# Domain width and plate charge

A microscope that tells up from down polarization can measure the width of a ferroelectric domain. An electrical circuit can measure the charge that flows onto the plates of the same capacitor. One measurement gives a length, the other a charge, and the polarization inside the domains connects them.

The figure shows a model of a hafnium-zirconium-oxide film, 200 nm square and 10 nm thick, between ideal electrodes. The curves come from a Landau energy with parameters roughly matched to measured films. Domain-wall energy is neglected, as is the small part of the plate charge that would be there without any polarization.

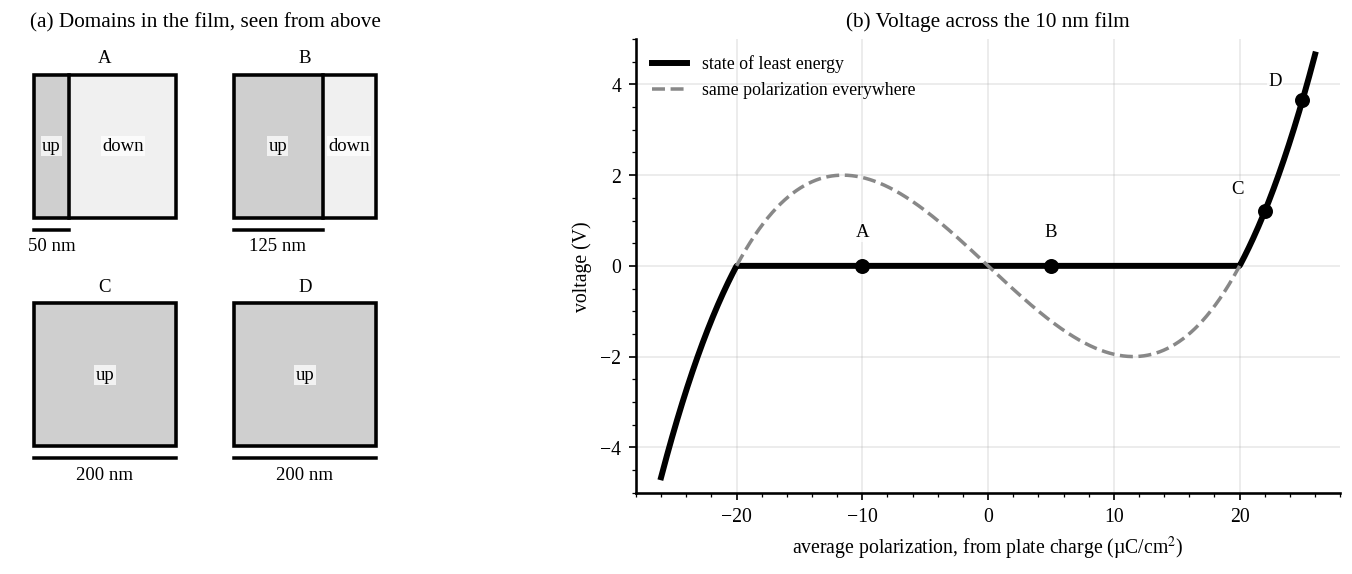

Begin with films A and B. Both lie on the flat part of the solid line, at zero voltage. Each domain there has a polarization of fixed size, $+P_0$ or $-P_0$, whatever its width. If the up domain has width $u$ in a film of side $W$, the average polarization is

$$\bar P=\frac{u}{W}P_0-\left(1-\frac{u}{W}\right)P_0=P_0\left(\frac{2u}{W}-1\right).$$

This is the **lever rule** for domains. A circuit usually records only how much charge has passed, not the total on the plates, so it is useful to take the difference between two states:

$$\Delta\bar P=\frac{2P_0}{W}\,\Delta u\quad\Rightarrow\quad P_0=\frac{W}{2\,\Delta u}\,\Delta\bar P .$$

From A to B the wall moves by $125-50=75$ nm, so the factor in front of $\Delta\bar P$ is $200/150=4/3$. Now read the horizontal distance between points A and B in panel (b) and multiply it by $4/3$. The result is the polarization inside a single domain, although neither film has that value as its average. It should agree with the place where the solid line leaves zero on the right, a feature that was not used in the calculation.

The same relation turns the wall into a charge meter. A wall displacement $\Delta u$ reverses the polarization over an area $W\Delta u$, so the charge that flows is $2P_0W\Delta u$. With the value of $P_0$ just found, one nanometre of wall motion corresponds to $8\times10^{-17}$ C, or about 500 electrons.

Next compare C with D. Their domain pictures are identical, yet their plate charges differ. Putting the charge of C into the lever rule would require an up domain 210 nm wide, in a film of 200 nm. The wall has no area left to convert, and further charge must increase the polarization within the one remaining domain. This takes a field: between C and D the voltage rises by roughly 2.5 V. (The field at D is close to breakdown for such films, so that point illustrates the curve and is not a safe place to operate.)

The two parts of the solid line therefore call for different instruments. Along the plateau, the picture follows the charge while the voltage stays constant. Beyond its right-hand end, the voltage follows the charge while the picture stays constant.

The dashed curve shows what a single reading of charge and voltage can leave open. It describes a film forced to have the same polarization everywhere. At the charge of B, a voltmeter would distinguish this film from the one with two domains. At the centre of the plot it could not, because the curves cross: zero average polarization and zero voltage fit both an unpolarized film and one divided into equal up and down halves. Only the second is a state of least energy. A map of the domains tells the two apart as they stand. The circuit can do so once a little charge is added: the voltage of the uniform film then leaves zero, while that of the divided film does not.

In real films, walls are pinned, and switching takes place near $+1$ or $-1$ V for this thickness, depending on the direction. The lever rule can still be used if each picture is taken after the voltage has returned to zero and the charge is counted between those two moments. It needs up and down domains with equal and opposite polarization, of the same size in both pictures; it does not need the wall to have reached its position without resistance.